Appendix. The local Luttinger–Ward functional and the DMFT grand potential, checked in the atomic limit

Problem

An ordered array of donors in a semiconductor is modelled by N equivalent sites with one orbital each and the Hubbard Hamiltonian

H = −∑_(i,j,σ) t_ij c†_iσ c_jσ + U ∑_i n_i↑ n_i↓,   (1)

with real symmetric t_ij and t_ii = 0. The eigenvalues ε of the matrix −t_ij have a normalized density ρ(ε) with zero mean and second moment t² = ∑_j t_ij². Where a specific density is needed, take the assumed form

ρ(ε) = √(4t² − ε²)/(2πt²),   |ε| ≤ 2t.   (2)

The assumed parameters are U = 20 meV and t = 1 meV, and all numerical results belong to this model. The temperature is T = 20 K and the chemical potential is μ = U/2. The state is taken to be homogeneous, paramagnetic and particle–hole symmetric, with one electron per site.

(a) Take the Luttinger–Ward functional to be a sum of one-site terms, Φ = ∑_i φ[G_ii]. Show that stationarity of the Baym–Kadanoff functional gives the equations of dynamical mean-field theory (DMFT), and that the scheme conserves particle number.

(b) Express the grand potential per site, Ω/N, through the grand potential Ω_imp of the impurity problem.

(c) Evaluate the result at t = 0 and show that the entropy per site tends to k_B ln 2 for k_BT/U → 0.

(d) Find the correction of order t² and check it against the spectrum of two coupled sites.

(e) Give the grand potential, double occupancy and entropy at 20 K, and the entropy also at 5, 10, 40 and 100 K.

Solution

Conventions

Let β = 1/(k_BT). The Matsubara frequencies ω_n = (2n + 1)πk_BT are energies, and the imaginary time τ runs from 0 to β. The Green function is G(τ) = −⟨T_τ c(τ)c†(0)⟩, so G(iω_n) is an inverse energy. We abbreviate

tr f = k_BT ∑_(n,σ) f(iω_n) exp(iω_n 0⁺).

The symbol Tr includes a further trace over sites, and a hat marks a matrix in the site indices. Logarithms are taken on the principal branch. The energy unit inside them drops out because tr 1 = 0. Two standard sums are used:

tr ln[−1/(iω_n − ε)] = −2k_BT ln[1 + exp(−βε)],   (3)

k_BT ∑_n 1/(ω_n² + a²) = tanh(βa/2)/(2a).   (4)

The entropy per site in units of k_B is s = −(1/k_B) ∂(Ω/N)/∂T at fixed μ and U. The double occupancy is D = ⟨n_↑ n_↓⟩.

(a) The local functional and its stationary point

Consider one site coupled to a hybridization function Δ, with the action

S = ∫dτ [∑_σ c†_σ(∂_τ − μ)c_σ + U n_↑ n_↓] + ∑_σ ∫dτ ∫dτ′ c†_σ(τ) Δ(τ − τ′) c_σ(τ′).

Its grand potential Ω_imp is −k_BT times the logarithm of the path integral of exp(−S), normalized so that Δ = 0 gives the isolated site. Its self-energy Σ is defined by

1/G = iω_n + μ − Δ − Σ.   (5)

Differentiating the path integral at fixed T gives

δΩ_imp = tr[G(δΔ − δμ)] + D δU.   (6)

The one-site Luttinger–Ward functional φ is defined by

Ω_imp = φ[G] + tr ln(−G) − tr(ΣG),   (7)

with Δ − μ eliminated in favour of G. We assume that this elimination is possible near the solution considered. If several hybridization functions give the same G, we take the branch that contains this solution.

Equation (5) gives δΔ − δμ = δG/G² − δΣ. Insert this in (6) and compare with the variation of (7). The terms tr(δG/G) and tr(G δΣ) cancel, leaving

δφ = tr(Σ δG) + D δU.   (8)

Thus the derivative of φ with respect to G is the impurity self-energy, and φ has no explicit dependence on μ.

On the lattice the Baym–Kadanoff functional is

Ω[Ĝ] = Φ[Ĝ] + Tr ln(−Ĝ) − Tr[(Ĝ₀⁻¹ − Ĝ⁻¹)Ĝ],   (9)

where (Ĝ₀⁻¹)_ij = (iω_n + μ)δ_ij + t_ij. The premise of DMFT is Φ = ∑_i φ[G_ii], with the φ of (7). By (8),

δΩ = Tr[(Σ̂ + Ĝ⁻¹ − Ĝ₀⁻¹) δĜ],   Σ_ij = δ_ij Σ[G_ii].

Stationarity is therefore the Dyson equation Ĝ⁻¹ = Ĝ₀⁻¹ − Σ̂ with a site-diagonal self-energy. In a homogeneous state Σ̂ is proportional to the unit matrix, so Ĝ is diagonal in the eigenbasis of the hopping. With ζ = iω_n + μ − Σ, its local element and (5) give

G = ∫dε ρ(ε)/(ζ − ε),   Δ = ζ − 1/G.   (10)

These are the DMFT equations: Δ must be such that the impurity Green function equals the local Green function of the lattice.

For the conservation law, extend φ to functions G(τ,τ′) of two times. For one site and one spin, substitute c(τ) → exp[iθ(τ)]c(τ), with θ periodic. The interaction and the integration measure are unchanged, while G and Σ undergo a similarity transformation that leaves the traces in (7) unchanged. Hence φ is invariant under δG(τ,τ′) = i[θ(τ) − θ(τ′)]G(τ,τ′). Since θ is arbitrary, (8) gives

∫dτ′ [Σ(τ,τ′)G(τ′,τ) − G(τ,τ′)Σ(τ′,τ)] = 0.

This integral is the self-energy term in the difference of the left and right Dyson equations at equal sites and times. What remains of that difference is the continuity equation

∂⟨n_iσ⟩/∂τ = ∑_j t_ij ⟨c†_iσ c_jσ − c†_jσ c_iσ⟩.

Its right side vanishes on summation over i, so the particle number of each spin is conserved.

Stationarity also means that derivatives of Ω with respect to μ and U act on the explicit dependence of (9). They give ∂(Ω/N)/∂μ = −tr G, which is minus the density, and ∂(Ω/N)/∂U = D. Along the line μ = U/2, with one electron per site,

d(Ω/N)/dU = D − 1/2.   (11)

(b) The grand potential

At the stationary point, (9) becomes

Ω/N = φ[G] − ∫dε ρ(ε) tr ln[−(ζ − ε)] − tr(ΣG).

The same φ[G] and tr(ΣG) occur in (7), so both cancel on subtraction. For a causal solution, ζ − ε and G lie in opposite half planes. The terms ±iπ that arise on removing the minus signs from the two logarithms then cancel as well. The result is

Ω/N = Ω_imp − k_BT ∑_(n,σ) [∫dε ρ(ε) ln(iω_n + μ − Σ(iω_n) − ε) + ln G(iω_n)].   (12)

The bracket equals ∫dε ρ(ε) ln[(ζ − ε)G], whose argument is dimensionless. At large frequency it falls off as t²/(2ζ²), so the sum needs no convergence factor.

For the density (2), the integral in (10) satisfies ζ = 1/G + t²G, which means Δ = t²G. Let L = ∫dε ρ(ε) ln(ζ − ε). Since dL/dζ = G,

dL/dG = G(t² − 1/G²) = t²G − 1/G.

Integration gives L + ln G = t²G²/2. The constant of integration is zero because ζG → 1 at large ζ. Equation (12) reduces to

Ω/N = Ω_imp − (t²/2) tr G².   (13)

(c) The atomic limit

At t = 0 the density is ρ(ε) = δ(ε). Then G = 1/ζ and Δ = 0, and the bracket in (12) vanishes at every frequency. The empty and doubly occupied states have grand-canonical energy 0, and the two singly occupied states have −U/2. With x = U/(4k_BT),

Ω_at = −k_BT ln[2 + 2exp(2x)] = −U/4 − k_BT ln(4 cosh x).   (14)

Using ∂x/∂T = −x/T, we find

s_at = ln(4 cosh x) − x tanh x
     = ln 2 + ln[1 + exp(−2x)] + 2x/[1 + exp(2x)].   (15)

The entropy is ln 4 at x = 0 and tends to ln 2 for x → ∞, where the two spin states of the singly occupied site carry all the weight. The limits are taken in the order t → 0, then T → 0.

The same result follows from the Green function and self-energy. The opposite spin is present with probability 1/2, so

G_at = ½[1/(iω_n + U/2) + 1/(iω_n − U/2)] = −iω_n/(ω_n² + U²/4),

Σ_at = U/2 + U²/(4iω_n).

The function G_at has poles at ±U/2 and a zero at the origin. Applying (3) to each of these three factors, and (4) to the product Σ_at G_at, gives

tr ln(−G_at) = −2k_BT ln(2 cosh²x),   (16)

tr(Σ_at G_at) = (U/2)(1 − tanh x).   (17)

The Galitskii–Migdal relation for the interaction in (1), tr(ΣG) = 2UD, yields D_at = (1 − tanh x)/4. Integrate (11) at fixed T from U = 0, where Ω/N = −2k_BT ln 2. The integral adds −U/4 − k_BT ln cosh x, which reproduces (14) and hence the entropy (15).

Equations (7), (14), (16) and (17) also fix the value of the functional:

φ_at = U/4 + 3k_BT ln cosh x − (U/2) tanh x.   (18)

For x → ∞, up to exponentially small terms, φ_at becomes U/2 − 3k_BT ln 2, the logarithmic term (16) becomes −U + 2k_BT ln 2, and (17) vanishes. The entropy ln 2 is therefore the sum of 3 ln 2 from φ and −2 ln 2 from tr ln(−G).

(d) The correction of order t²

The lattice term of (12) vanishes at t = 0, so a check of that term requires the next order. Expand in t at fixed T and U. Then Δ = t²G_at + O(t⁴), and (6) gives

Ω_imp = Ω_at + t² tr G_at² + O(t⁴).

Write tr G_at² = −2B, with

B = k_BT ∑_n ω_n²/(ω_n² + U²/4)².

Applying 1 + (a/2)∂/∂a to (4) and setting a = U/2 gives

B = (tanh x + x sech²x)/(2U).   (19)

The impurity term shifts by −2t²B, and the lattice term in (13) adds +t²B. Hence

Ω/N = Ω_at − t²B + O(t⁴).   (20)

The impurity grand potential alone would give twice the shift. Differentiating (20) with respect to T, and using (11), gives the corrections to the entropy and double occupancy:

δs = (4t²/U²) x² sech²x (x tanh x − 1),   (21)

δD = (t²/(2U²)) (tanh x − x sech²x + 2x² sech²x tanh x).   (22)

For x → ∞ the shift of Ω/N tends to −t²/(2U) and δs tends to zero. The limiting entropy ln 2 is thus unchanged at order t².

For the independent check, take two sites joined by a hopping v, at μ = U/2. Their sixteen grand-canonical levels are 0 (three states), −U (three states), −U/2 ± v (four states for each sign) and −U/2 ± ½√(U² + 16v²) (one state for each sign). The partition function is

Z₂ = 2exp(2x) [3 cosh 2x + 4 cosh βv + cosh(½β√(U² + 16v²))].   (23)

At v = 0 the bracket equals 8 cosh²x, and its term of order v² is v²[2β² + (4β/U) sinh 2x]. Therefore

Ω₂ = −k_BT ln Z₂ = 2Ω_at − 2v²B + O(v⁴).

A second-order term of the lattice grand potential moves an electron across a bond and back, so the bonds contribute additively at this order. The sum of t_ij² over bonds is Nt²/2. The shift per site is then (t²/2)(−2B) = −t²B, in agreement with (20). This confirms the sign and the weight of the lattice term in (12) at order t².

(e) Numbers

At T = 20 K we have k_BT = 1.723 meV and x = 2.901. The three terms of (7) in the atomic limit are

φ_at = 6.4920 meV,
tr ln(−G_at) = -17.6316 meV,
−tr(Σ_at G_at) = -0.0602 meV.

Their sum is Ω_at = -11.1998 meV, the value of (14).

Equation (19) gives B = 0.02572 meV⁻¹. The impurity term shifts by -0.0514 meV and the lattice term adds 0.0257 meV. Through order t²,

Ω/N = -11.2255 meV.

For an assumed test bond with v = 0.1 meV, the unexpanded expression (23) gives (t²/(2v²))(Ω₂ − 2Ω_at) = −0.02573 meV. The DMFT shift is −t²B = −0.02572 meV.

The double occupancy is D_at = 0.00151 in the atomic limit. Equation (22) adds δD = 0.00145, so that D = 0.00296 through order t².

The entropy is s_at = 0.7136, and (21) adds δs = 0.0019. The entropy per site through order t² is k_B s = 0.06166 meV/K, compared with k_B ln 2 = 0.05973 meV/K. Equations (15) and (21) give the following values, with s = s_at + δs.

T (K) | x | s_at − ln 2 | δs | s/ln 2
5 | 11.6 | 2.02 × 10⁻⁹ | 4.76 × 10⁻⁹ | 1.0000
10 | 5.80 | 1.15 × 10⁻⁴ | 5.90 × 10⁻⁵ | 1.0003
20 | 2.90 | 0.0205 | 0.00190 | 1.0323
40 | 1.45 | 0.205 | 0.00124 | 1.2970
100 | 0.580 | 0.549 | −0.00170 | 1.7902

By (21), δs changes sign where x tanh x = 1, that is at x = 1.200 or T = 48.4 K. At order t², hopping lowers the entropy above this temperature and raises it below. At 10 K and at 5 K, the entropy per site of the paramagnetic solution through order t² differs from k_B ln 2 by less than one part in a thousand.

Equations (15) and (21) give the entropy s = s_at + δs through order t², which is plotted against temperature for U = 20 meV and t = 1 meV together with the correction δs, magnified 100 times. On cooling, s falls from nearly ln 4, where all four states of a site are equally likely, to the plateau at ln 2, where only the two spin states remain. The hopping correction is small throughout, changes sign at 48.4 K and vanishes on the plateau.

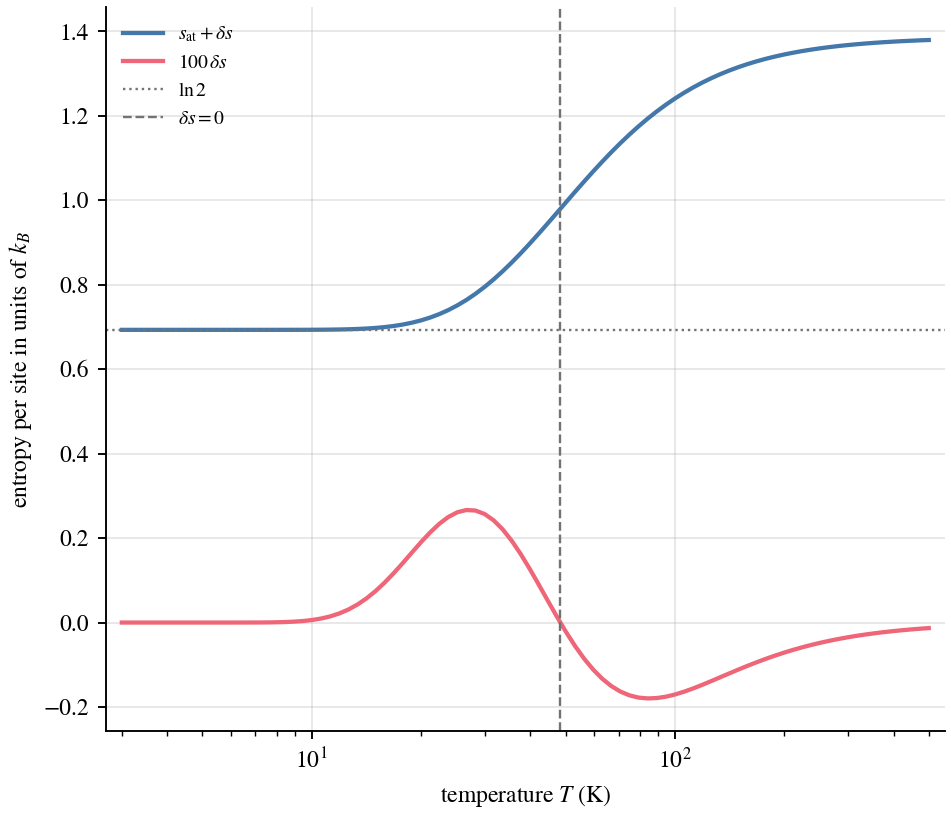

